# Which way does a SiO₂/ZrO₂ bilayer leak more?

**Lecturer:** Here is the problem. A model gate stack has a SiO₂ layer (layer 1) and a ZrO₂ layer (layer 2) between two identical metal electrodes. Its data are:

| Quantity | SiO₂, layer 1 | ZrO₂, layer 2 | Status |
|---|---|---|---|
| Thickness $t$ | 1 nm | 3 nm | given |
| Barrier height $\phi$ | 3 eV | 1.5 eV | assumed |
| Tunnelling mass $m$, in units of the free-electron mass | 0.5 | 0.2 | assumed |
| Relative permittivity $\varepsilon$ | 4 | 20 | assumed |

The bias has magnitude $V$ = 0.2 V in either polarity. Let $J_{12}$ be the current density when electrons enter SiO₂ first, and $J_{21}$ when they enter ZrO₂ first. Both are magnitudes.

1. Find the voltage drops $v_1$ and $v_2$.
2. Derive $\ln(J_{12}/J_{21})$ to first order in the drops, and evaluate it.
3. Compare it with the WKB exponents without that expansion.

The premises are:

- The barrier $\phi_i$ runs from the electrode Fermi level to the conduction-band edge of layer $i$ at zero bias.
- The layers and their interface carry no charge, and image forces are left out.
- Electrons tunnel elastically at normal incidence, with one parabolic mass per layer.
- $J=J_0e^{-S}$, where $S$ is the WKB exponent at the injecting Fermi level and $J_0$ is the same for both polarities.

Here $q>0$ is the elementary charge.

**Student:** Why should there be any asymmetry? Transmission through a barrier is the same from left and right.

**Lecturer:** That reciprocity holds for one fixed potential at one energy. Reversing the bias changes the potential. With SiO₂ at the cathode, the ZrO₂ band edge has already been lowered by $qv_1$ where the electron enters it. With ZrO₂ at the cathode, that lowering is missing, and the SiO₂ edge starts lower by $qv_2$ instead.

## The drops

**Student:** Then I need the drops. Do I split the voltage by thickness?

**Lecturer:** By thickness over permittivity. Without interface charge the displacement is continuous:

$$\frac{\varepsilon_1v_1}{t_1}=\frac{\varepsilon_2v_2}{t_2},\qquad v_1+v_2=V .$$

Hence

$$v_i=V\,\frac{t_i/\varepsilon_i}{t_1/\varepsilon_1+t_2/\varepsilon_2}.$$

The values are $v_1$ = 0.125 V and $v_2$ = 0.0750 V. Reversing the polarity leaves these magnitudes unchanged.

## The exponents

**Student:** And the exponent?

**Lecturer:** If the band edge at position $x$ is lowered by an energy $\delta(x)$, then

$$S=2\sum_{i=1}^{2}\int_{\text{layer }i}\frac{\sqrt{2m_i[\phi_i-\delta(x)]}}{\hbar}\,dx .$$

Define $K_i=\sqrt{2m_i\phi_i}/\hbar$. For $\delta\ll\phi_i$, the square root is $K_i[1-\delta/(2\phi_i)]$ to first order. Layer $i$ therefore contributes

$$S_i=2K_it_i-\frac{K_it_i}{\phi_i}\langle\delta\rangle_i ,$$

where $\langle\delta\rangle_i$ is the average lowering in that layer. The field is uniform within each layer, so the average is the value at mid-layer:

| Injection | $\langle\delta\rangle_1$ in SiO₂ | $\langle\delta\rangle_2$ in ZrO₂ |
|---|---|---|
| SiO₂ first | $qv_1/2$ | $q(v_1+v_2/2)$ |
| ZrO₂ first | $q(v_2+v_1/2)$ | $qv_2/2$ |

**Student:** So each layer's own drop appears in both rows.

**Lecturer:** Yes, and it cancels in the difference. In ZrO₂ the first row exceeds the second by $qv_1$. In SiO₂ the second exceeds the first by $qv_2$. Since $\ln(J_{12}/J_{21})=S_{21}-S_{12}$,

$$\boxed{\ln\frac{J_{12}}{J_{21}}=q\left(\frac{K_2t_2v_1}{\phi_2}-\frac{K_1t_1v_2}{\phi_1}\right)}$$

**Student:** You used electrons at the Fermi level. What about those below it?

**Lecturer:** Take an electron a small energy $\epsilon$ below it. Both barriers grow by $\epsilon$, so to first order $S$ grows by $\epsilon(K_1t_1/\phi_1+K_2t_2/\phi_2)$. This increase is the same for both polarities, so it cancels from the ratio.

## The numbers

**Student:** Then let me insert values. The decay constants are $K_1$ = 6.27 nm⁻¹ and $K_2$ = 2.81 nm⁻¹.

**Lecturer:** Good. Now the two terms, with $qv_i$ in eV:

- ZrO₂ term: (2.81 nm⁻¹)(3 nm)(0.125 eV)/(1.5 eV) = 0.702.
- SiO₂ term: (6.27 nm⁻¹)(1 nm)(0.0750 eV)/(3 eV) = 0.157.

The lengths and energies cancel, as a logarithm requires. The difference is

$\ln(J_{12}/J_{21})$ = 0.545, so $J_{12}/J_{21}$ = 1.72.

In this model the stack leaks more when electrons enter through SiO₂.

**Student:** Couldn't I use the SiO₂ mass in both layers? I would expect a mass to drop out of a ratio of currents.

**Lecturer:** Put $K_i$ into the result:

$$\ln\frac{J_{12}}{J_{21}}=\frac{q}{\hbar}\left(t_2v_1\sqrt{\frac{2m_2}{\phi_2}}-t_1v_2\sqrt{\frac{2m_1}{\phi_1}}\right).$$

Each mass weights a different term, so neither drops out. Your replacement would multiply the ZrO₂ term by $\sqrt{m_1/m_2}$ and give a current ratio of 2.59 instead of 1.72.

**Student:** Could a thicker SiO₂ layer reverse the sign?

**Lecturer:** Divide the first term by the second and use $v_1/v_2=\varepsilon_2t_1/(\varepsilon_1t_2)$:

$$\frac{\text{ZrO}_2\text{ term}}{\text{SiO}_2\text{ term}}=\frac{\varepsilon_2}{\varepsilon_1}\sqrt{\frac{m_2\phi_1}{m_1\phi_2}} .$$

The thicknesses cancel. The quotient is 4.47 here. Because it exceeds 1, changing a thickness changes the size of the first-order asymmetry but not its sign.

## Without the expansion

**Student:** I still don't trust the linear step. The ZrO₂ barrier is the lower one, and it is lowered by almost the full bias at its far end.

**Lecturer:** By the full bias at the anode, in fact, when SiO₂ is at the cathode. So integrate the square root itself. If the barrier in a layer falls linearly from $a\phi_i$ to $b\phi_i$, the average of $\sqrt{\text{barrier}/\phi_i}$ is

$$r(a,b)=\int_0^1\sqrt{a-(a-b)s}\,ds=\frac{2}{3}\,\frac{a^{3/2}-b^{3/2}}{a-b}.$$

With $u_{ij}=qv_i/\phi_j$ and $U_j=qV/\phi_j$, the two exponents are

$$S_{12}=2K_1t_1\,r(1,1-u_{11})+2K_2t_2\,r(1-u_{12},1-U_2),$$

$$S_{21}=2K_2t_2\,r(1,1-u_{22})+2K_1t_1\,r(1-u_{21},1-U_1).$$

Since $qV$ is smaller than both barriers, every square root is real and the tunnelling is direct throughout.

**Student:** I get $S_{12}$ = 28.315 and $S_{21}$ = 28.882. Their difference is 0.567, against 0.545 from the linear formula.

**Lecturer:** The linear formula is therefore low by 3.9 % of the unexpanded logarithm. The corresponding current ratio is 1.76, compared with 1.72. Both calculations give the same preferred direction: electrons entering through SiO₂ carry the larger current.

The bias magnitude $V$ is varied below $\phi_2/q$ in the plot of $\ln(J_{12}/J_{21})$, with $t_1$ = 1 nm, $t_2$ = 3 nm and the other layer data held at their values in the opening table. The two curves nearly coincide at the marked bias of 0.2 V, but the unexpanded logarithm climbs increasingly above the straight first-order line as $V$ grows. Both stay positive over the plotted range, so the preferred direction does not change.

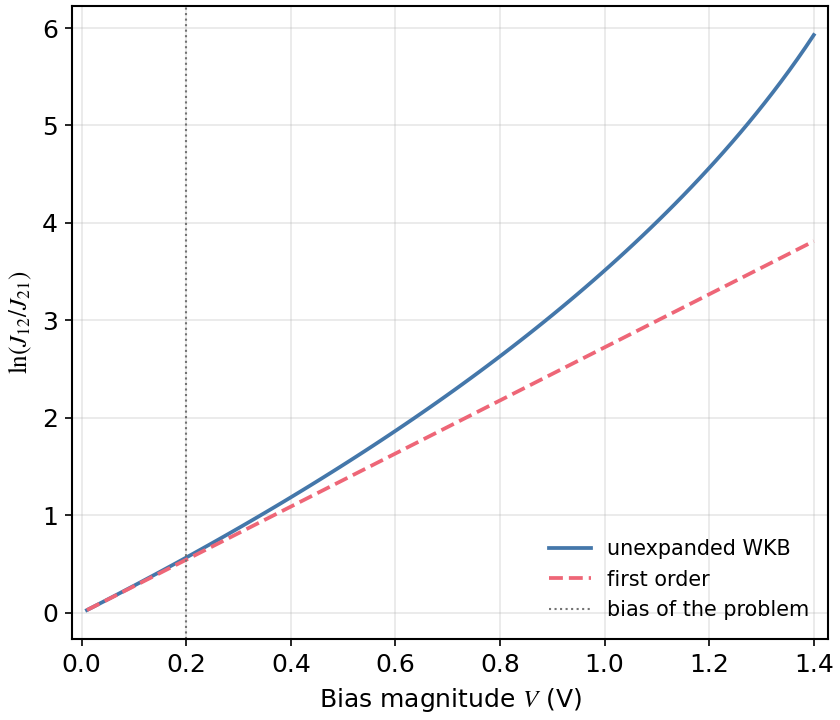

